**Student:** The nonlocal correlation energy of the van der Waals density functional (vdW-DF) is defined as

$$E_c^{\rm nl}=\int_0^\infty\frac{du}{2\pi}\,\Big[\operatorname{Tr}\ln(\nabla\cdot\epsilon\nabla G)-\operatorname{Tr}\ln\epsilon\Big].\tag{1}$$

I am supposed to expand it in $S=1-\epsilon^{-1}$ and find that the first order cancels. But one logarithm contains two gradients and a Green function, and the other contains neither. What am I allowed to assume?

**Lecturer:** Take (1) as the definition, and add four premises.

1. We use Hartree atomic units, $\hbar=m=e=4\pi\epsilon_0=1$. Response functions are evaluated at the imaginary frequency $\omega=iu$, with $u>0$.
2. The system fills a periodic box of volume $\Omega$. Operators are matrices $X_{\mathbf q\mathbf q'}$ between the plane waves $e^{i\mathbf q\cdot\mathbf r}/\sqrt\Omega$. We keep a finite set of wave vectors, with $\mathbf q=0$ excluded, so that traces are finite sums and $\operatorname{Tr}\ln X$ means $\ln\det X$.
3. $G$ is the Green function of the Laplace operator, $\nabla^2G=1$. Its matrix is $-\delta_{\mathbf q\mathbf q'}/q^2$, and the Coulomb interaction is $V=-4\pi G$.
4. The dielectric operator $\epsilon(iu)$ is a scalar: it may be nonlocal in space, but it acts in the same way on each Cartesian component of the field. The matrix $S=1-\epsilon^{-1}$ is Hermitian, and the largest modulus of its eigenvalues, $\|S\|$, is less than 1.

By the last premise, $\epsilon=(1-S)^{-1}$ is Hermitian and positive definite.

**Student:** Before we expand anything, what does the operator in the first logarithm describe?

**Lecturer:** A total potential $\phi$ produces the polarization $-(\epsilon-1)\nabla\phi/4\pi$. The induced charge is minus its divergence, which we write as $\tilde\chi\phi$ with $\tilde\chi=\nabla\cdot(\epsilon-1)\nabla/4\pi$. Premise 3 then gives

$$1-\tilde\chi V=1+\nabla\cdot(\epsilon-1)\nabla G=\nabla\cdot\epsilon\nabla G.$$

Acting on the total charge, this operator subtracts the induced charge and returns the external charge. Equation (1) compares its determinant with that of $\epsilon$ itself.

### Removing the gradients

**Student:** I still see no reason for those two determinants to be related.

**Lecturer:** Write the first operator in plane waves. The right-hand gradient gives $i\mathbf q'$, the divergence gives $i\mathbf q$, and $G$ gives $-1/q'^2$. The two minus signs cancel:

$$(\nabla\cdot\epsilon\nabla G)_{\mathbf q\mathbf q'}=\frac{\mathbf q\cdot\mathbf q'}{q'^2}\,\epsilon_{\mathbf q\mathbf q'}=q\,\big[(\hat{\mathbf q}\cdot\hat{\mathbf q}')\,\epsilon_{\mathbf q\mathbf q'}\big]\,\frac1{q'},\tag{2}$$

where $\hat{\mathbf q}=\mathbf q/q$. Call the matrix in square brackets $M$, and let $Q$ be the diagonal matrix of the lengths $q$. Then (2) is $QMQ^{-1}$. Since $\mathbf q=0$ is excluded, $Q$ is invertible, and the determinant of $QMQ^{-1}$ equals that of $M$.

**Student:** So the lengths drop out and the directions stay. But $M$ is an entry-by-entry product. How do I take the logarithm of that?

**Lecturer:** Give the operation a name. For any matrix $X$, define

$$P[X]_{\mathbf q\mathbf q'}=(\hat{\mathbf q}\cdot\hat{\mathbf q}')\,X_{\mathbf q\mathbf q'},\qquad\text{that is,}\qquad P[X]=\sum_{a=x,y,z}N_aXN_a,\tag{3}$$

where $N_a$ is the diagonal matrix of the components $\hat q_a$. The map $P$ is linear, and $M=P[\epsilon]$. Because $\hat{\mathbf q}\cdot\hat{\mathbf q}=1$, it leaves diagonal entries unchanged, so

$$P[1]=1,\qquad \operatorname{Tr}P[X]=\operatorname{Tr}X.\tag{4}$$

For any vector $v$, the second form in (3) gives

$$\langle v|P[X]|v\rangle=\sum_a\langle N_av|X|N_av\rangle.\tag{5}$$

Since $\sum_aN_a^2=1$, the three vectors $N_av$ cannot all vanish unless $v$ does. A positive definite $\epsilon$ therefore gives a positive definite $M$, and its logarithm is well defined.

### The expansion

**Lecturer:** To count orders, replace $S$ by $\lambda S$ and define

$$\epsilon(\lambda)=(1-\lambda S)^{-1},\qquad F(\lambda)=\operatorname{Tr}\ln P[\epsilon(\lambda)]-\operatorname{Tr}\ln\epsilon(\lambda).$$

The bracket in (1) is $F(1)$. The second term of $F$ follows from the series of the logarithm:

$$\operatorname{Tr}\ln\epsilon(\lambda)=-\operatorname{Tr}\ln(1-\lambda S)=\lambda\operatorname{Tr}S+\frac{\lambda^2}{2}\operatorname{Tr}S^2+O(\lambda^3).\tag{6}$$

For the first term, the geometric series gives $\epsilon(\lambda)=1+\lambda S+\lambda^2S^2+O(\lambda^3)$. By linearity and (4),

$$P[\epsilon(\lambda)]=1+Y,\qquad Y=\lambda P[S]+\lambda^2P[S^2]+O(\lambda^3).$$

**Student:** Wait. $P[S]$ and $P[S^2]$ need not commute. Can you use the scalar series for the logarithm?

**Lecturer:** The series $\ln(1+Y)=Y-\tfrac12Y^2+\dots$ contains powers of the single matrix $Y$, and it holds for small $\lambda$. Products of $P[S]$ with $P[S^2]$ first appear at order $\lambda^3$. Through second order,

$$\operatorname{Tr}\ln P[\epsilon(\lambda)]=\lambda\operatorname{Tr}P[S]+\lambda^2\operatorname{Tr}P[S^2]-\frac{\lambda^2}{2}\operatorname{Tr}\big(P[S]\big)^2+O(\lambda^3).\tag{7}$$

By (4), the first two traces are $\operatorname{Tr}S$ and $\operatorname{Tr}S^2$. Now subtract (6). The terms $\lambda\operatorname{Tr}S$ cancel, which is the cancellation you asked about. The coefficient of $\lambda^2\operatorname{Tr}S^2$ becomes $1-\tfrac12$, leaving

$$F(\lambda)=\frac{\lambda^2}{2}\Big[\operatorname{Tr}S^2-\operatorname{Tr}\big(P[S]\big)^2\Big]+O(\lambda^3).\tag{8}$$

**Student:** That seems to prove too much. If $P$ preserves traces, why doesn't this bracket vanish as well?

**Lecturer:** Because applying $P$ and squaring do not commute. The trace of a square involves the off-diagonal entries, and those are the ones $P$ changes:

$$\operatorname{Tr}S^2=\sum_{\mathbf q\mathbf q'}S_{\mathbf q\mathbf q'}S_{\mathbf q'\mathbf q},\qquad \operatorname{Tr}\big(P[S]\big)^2=\sum_{\mathbf q\mathbf q'}(\hat{\mathbf q}\cdot\hat{\mathbf q}')^2\,S_{\mathbf q\mathbf q'}S_{\mathbf q'\mathbf q}.$$

Insert these into (8), keep the $\lambda^2$ term and set $\lambda=1$. The factor $\tfrac12$ combines with the $1/2\pi$ in (1), and the second-order energy is

$$\boxed{E_c^{{\rm nl},(2)}=\int_0^\infty\frac{du}{4\pi}\sum_{\mathbf q\mathbf q'}\Big[1-(\hat{\mathbf q}\cdot\hat{\mathbf q}')^2\Big]\,S_{\mathbf q\mathbf q'}(iu)\,S_{\mathbf q'\mathbf q}(iu)}\tag{9}$$

It holds under premises 1 to 4, provided the frequency integral exists.

**Student:** You expanded for small $\lambda$ and then set $\lambda=1$. Why should the series reach that far?

**Lecturer:** Let $\lambda$ be complex, with $|\lambda|\,\|S\|<1$. The matrix $\epsilon(\lambda)$ has the orthonormal eigenvectors of $S$, and each eigenvalue $s_i$ of $S$ becomes $1/(1-\lambda s_i)$, which has a positive real part. Hence $\operatorname{Re}\langle v|\epsilon(\lambda)|v\rangle>0$ for every nonzero $v$, and by (5) the same is true of $P[\epsilon(\lambda)]$.

Neither determinant can then vanish in this disc, so $F$ is analytic there. The radius $1/\|S\|$ exceeds 1, and the Taylor series converges at $\lambda=1$ for each $u>0$. Equation (9) is the frequency integral of its first nonvanishing term.

### Consequences

**Student:** Show me a case where I can get the determinants without expanding.

**Lecturer:** Take two plane waves with $\hat{\mathbf q}\cdot\hat{\mathbf q}'=g$. Let $S$ have zeros on the diagonal and a real number $b$ off it, with $|b|<1$. Then

$$\epsilon=\frac1{1-b^2}\begin{pmatrix}1&b\\ b&1\end{pmatrix},\qquad M=\frac1{1-b^2}\begin{pmatrix}1&gb\\ gb&1\end{pmatrix},$$

and the ratio of their determinants gives

$$F(1)=\ln\frac{1-g^2b^2}{1-b^2}=(1-g^2)\,b^2+\tfrac12(1-g^4)\,b^4+\dots$$

In (8), the two off-diagonal entries each contribute $\tfrac12(1-g^2)b^2$. Their sum is the leading term here.

**Student:** And the uniform electron gas? Its $S$ is not zero.

**Lecturer:** Translation invariance makes it diagonal, $S_{\mathbf q\mathbf q'}=S(q)\,\delta_{\mathbf q\mathbf q'}$. The weight $1-(\hat{\mathbf q}\cdot\hat{\mathbf q}')^2$ is zero on the diagonal, so (9) vanishes. In fact $\epsilon$ is then diagonal too, so $M=\epsilon$ and the unexpanded expression (1) vanishes as well. Adding either (1) or (9) to a local-density correlation energy therefore leaves the energy of the uniform gas unchanged.

**Student:** Now I have a real objection. $S$ is Hermitian, so $S_{\mathbf q\mathbf q'}S_{\mathbf q'\mathbf q}=|S_{\mathbf q\mathbf q'}|^2$. The weight is the squared sine of an angle. So (9) cannot be negative. How can it describe an attraction?

**Lecturer:** It cannot be negative, but an interaction energy is a difference between two values of it. The term (9) contributes an attraction between two bodies if it decreases as they approach. We can calculate the difference for two jellium sheets.

### Two thin jellium sheets

**Lecturer:** Take two parallel sheets of area $A$ and thickness $t$, separated by a vacuum gap $d$. They occupy $0<z<t$ and $t+d<z<2t+d$. As a model, assume a constant electron density $n$ inside each sheet, none outside, and a local response of free electrons.

At $\omega=iu$, the equation of motion for the displacement $\mathbf x$ of an electron in a field $\mathbf E$ is $u^2\mathbf x=-\mathbf E$. The polarization is $-n\mathbf x=n\mathbf E/u^2$. Inside a sheet we thus have $\epsilon=1+\omega_p^2/u^2$, with $\omega_p^2=4\pi n$, and $S$ is multiplication by

$$s(u)=\frac{\omega_p^2}{u^2+\omega_p^2}.\tag{10}$$

Outside, $S=0$. For $u>0$ we have $0<s<1$, as premise 4 requires.

**Student:** A function with sharp edges needs infinitely many plane waves. You assumed a finite set.

**Lecturer:** So we add a prescription. We extend the sums in (9) to all wave vectors of an infinite box and integrate over the $z$ components at fixed in-plane wave vector $\mathbf k$. We subtract the value for infinitely separated sheets before integrating over $\mathbf k$.

Write $\mathbf q=(\mathbf k,q_z)$ and $\Omega=AL$. Since $S$ does not depend on the in-plane position,

$$S_{\mathbf q\mathbf q'}=\frac{\delta_{\mathbf k\mathbf k'}}{L}\,\tilde S(p),\qquad \tilde S(p)=\int dz\,e^{-ipz}S(z),\qquad p=q_z-q_z'.$$

For two wave vectors with the same $\mathbf k$, the weight is

$$1-\frac{(k^2+q_zq_z')^2}{(k^2+q_z^2)(k^2+q_z'^2)}=\frac{k^2p^2}{(k^2+q_z^2)(k^2+q_z'^2)}.$$

The sum over $\mathbf k$ becomes $A\int d^2k/(2\pi)^2$. Each sum over a $z$ component becomes $L\int dq_z/2\pi$, and the two factors of $L$ cancel the $1/L^2$ from the matrix elements. Using $q_z$ and $p$ as variables, we get

$$\frac{E_c^{{\rm nl},(2)}}{A}=\int_0^\infty\frac{du}{4\pi}\int\frac{d^2k}{(2\pi)^2}\,J(k,u),\tag{11}$$

$$J=\int\frac{dp}{2\pi}\,k^2p^2|\tilde S(p)|^2\int\frac{dq_z}{2\pi}\,\frac1{(k^2+q_z^2)\,[k^2+(q_z-p)^2]}.$$

**Student:** The inner integral I can do by residues. The poles in the upper half plane are at $q_z=ik$ and $q_z=p+ik$, and they give

$$\frac1{2k}\left[\frac1{p^2-2ikp}+\frac1{p^2+2ikp}\right]=\frac1{k\,(p^2+4k^2)}.$$

That leaves

$$J=k\int\frac{dp}{2\pi}\,\frac{p^2|\tilde S(p)|^2}{p^2+4k^2}.\tag{12}$$

Does this converge with sharp edges?

**Lecturer:** Yes. Integration by parts shows that $ip\tilde S(p)$ is the Fourier transform of $dS/dz$, which consists of four delta functions. They sit at $z_j=0,\ t,\ t+d,\ 2t+d$, with signs $\sigma_j=+,-,+,-$. Hence

$$p^2|\tilde S(p)|^2=s^2\sum_{j,l}\sigma_j\sigma_l\,e^{ip(z_j-z_l)},$$

which is bounded, so the integrand of (12) is bounded by a constant times $1/(p^2+4k^2)$. Closing the contour around $p=2ik$ or $p=-2ik$, according to the sign of $z$, gives

$$\int\frac{dp}{2\pi}\,\frac{e^{ipz}}{p^2+4k^2}=\frac{e^{-2k|z|}}{4k},$$

and therefore

$$J=\frac{s^2}{4}\sum_{j,l}\sigma_j\sigma_l\,e^{-2k|z_j-z_l|}.$$

Pairs of edges within the same sheet, including $j=l$, contribute $4-4e^{-2kt}$ to the sum. Pairs from different sheets contribute $-2e^{-2kd}+4e^{-2k(d+t)}-2e^{-2k(d+2t)}$. Together,

$$J=s^2\big(1-e^{-2kt}\big)-\frac{s^2}{2}\,e^{-2kd}\big(1-e^{-2kt}\big)^2.\tag{13}$$

**Student:** The second term is at most half the first in magnitude, so $J$ is positive, as I said. But the first term makes the $k$ integral diverge.

**Lecturer:** That term belongs to the two isolated sheets. It does not depend on $d$, and our subtraction removes it at each $k$. The second term is negative and grows in magnitude as the gap closes, so (9) contributes an attraction between the sheets.

With $d^2k/(2\pi)^2\to k\,dk/2\pi$, the second-order interaction energy from (11) is

$$\frac{\Delta E}{A}=-\frac1{16\pi^2}\int_0^\infty s^2\,du\int_0^\infty k\,e^{-2kd}\big(1-e^{-2kt}\big)^2dk.\tag{14}$$

The substitution $u=\omega_p\tan\theta$ gives

$$\int_0^\infty s^2\,du=\omega_p\int_0^{\pi/2}\cos^2\theta\,d\theta=\frac{\pi\omega_p}{4}.$$

For the other integral, expand the square and use $\int_0^\infty k\,e^{-2ka}dk=1/4a^2$ on each of the three terms. With $\hbar$ restored,

$$\boxed{\frac{\Delta E}{A}=-\frac{\hbar\omega_p}{256\pi}\left[\frac1{d^2}-\frac2{(d+t)^2}+\frac1{(d+2t)^2}\right]}\tag{15}$$

**Student:** Why expand in $S$ at all? Wouldn't $\epsilon-1$ have been simpler?

**Lecturer:** Expanding both logarithms in $\epsilon-1$ gives (9) with $\epsilon-1$ in place of $S$, again by (4). For these sheets, (14) would then contain $\int_0^\infty(\omega_p^2/u^2)^2\,du$, which diverges at $u=0$. The function $s$ stays below 1, and its integral is finite.

**Student:** And where is the van der Waals $R^{-6}$ law? I don't see it in (15).

**Lecturer:** Integrate $R^{-6}$ over all pairs of points, one in each sheet. At a fixed difference in height $z$, the in-plane integral is $\int_0^\infty2\pi\rho\,d\rho/(\rho^2+z^2)^3=\pi/2z^4$. Integrating this across both thicknesses gives $\pi/12$ times the bracket in (15). So (15) equals a sum of pair energies $-3\hbar\omega_p\,d^3r\,d^3r'/(64\pi^2R^6)$, with $R=|\mathbf r-\mathbf r'|$.

For thin sheets, introduce the distance between their midplanes, $D=d+t$, and expand in $t/D$:

$$\frac1{(D-t)^2}-\frac2{D^2}+\frac1{(D+t)^2}=\frac{6t^2}{D^4}+\frac{10t^4}{D^6}+\dots$$

The leading term of the second-order energy for $t\ll D$ is thus

$$\frac{\Delta E_{\rm thin}}{A}=-\frac{3\hbar\omega_p\,t^2}{128\pi D^4}.\tag{16}$$

### Numerical illustration

**Student:** How much binding does that amount to?

**Lecturer:** Give the model sheets an assumed density of 10²² cm⁻³ and an assumed thickness of 0.3 nm. In SI units $\omega_p^2=ne^2/\epsilon_0m$, so $\hbar\omega_p$ is 3.71 eV, and the prefactor $\hbar\omega_p/256\pi$ in (15) is 4.62 meV. For three gaps, the second-order energies of this model are:

| Gap $d$ (nm) | $D$ (nm) | $\Delta E/A$ from (15) (meV/nm²) | $\Delta E_{\rm thin}/A$ from (16) (meV/nm²) | $\Delta E_{\rm thin}/\Delta E$ |
|---|---|---|---|---|
| 0.5 | 0.80 | −7.86 | −6.09 | 0.775 |
| 1 | 1.3 | −0.957 | −0.873 | 0.913 |
| 4 | 4.3 | −0.00735 | −0.00729 | 0.992 |

The interaction energy is negative at all three gaps, and its magnitude falls as the gap widens. The ratio in the last column rises toward 1 from below, in line with the positive $t^4$ term that (16) omits. At second order in $S$, pulling the model sheets apart from a gap of 0.5 nm to infinity raises their nonlocal correlation energy by 7.86 meV/nm², or 0.00126 J/m².

The curves for (15) and (16) merge once the gap is much wider than the sheets, where the binding falls as $D^{-4}$. They show $-\Delta E/A$ against $d$ on logarithmic axes, for the same density of 10²² cm⁻³ and thickness of 0.3 nm. For $d\ll t$ the thin-sheet form levels off, while (15) approaches its first term, $\hbar\omega_p/(256\pi d^2)$ in magnitude, which does not depend on the thickness.

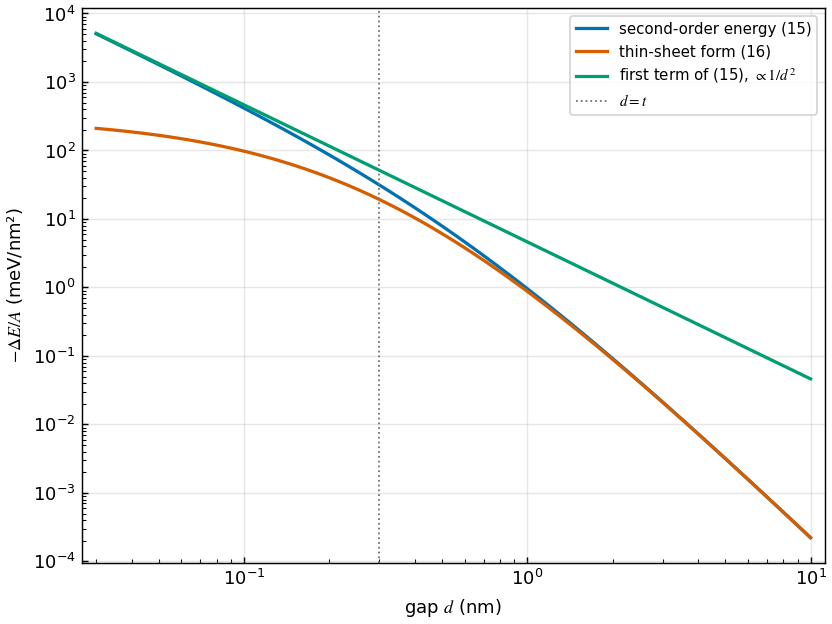

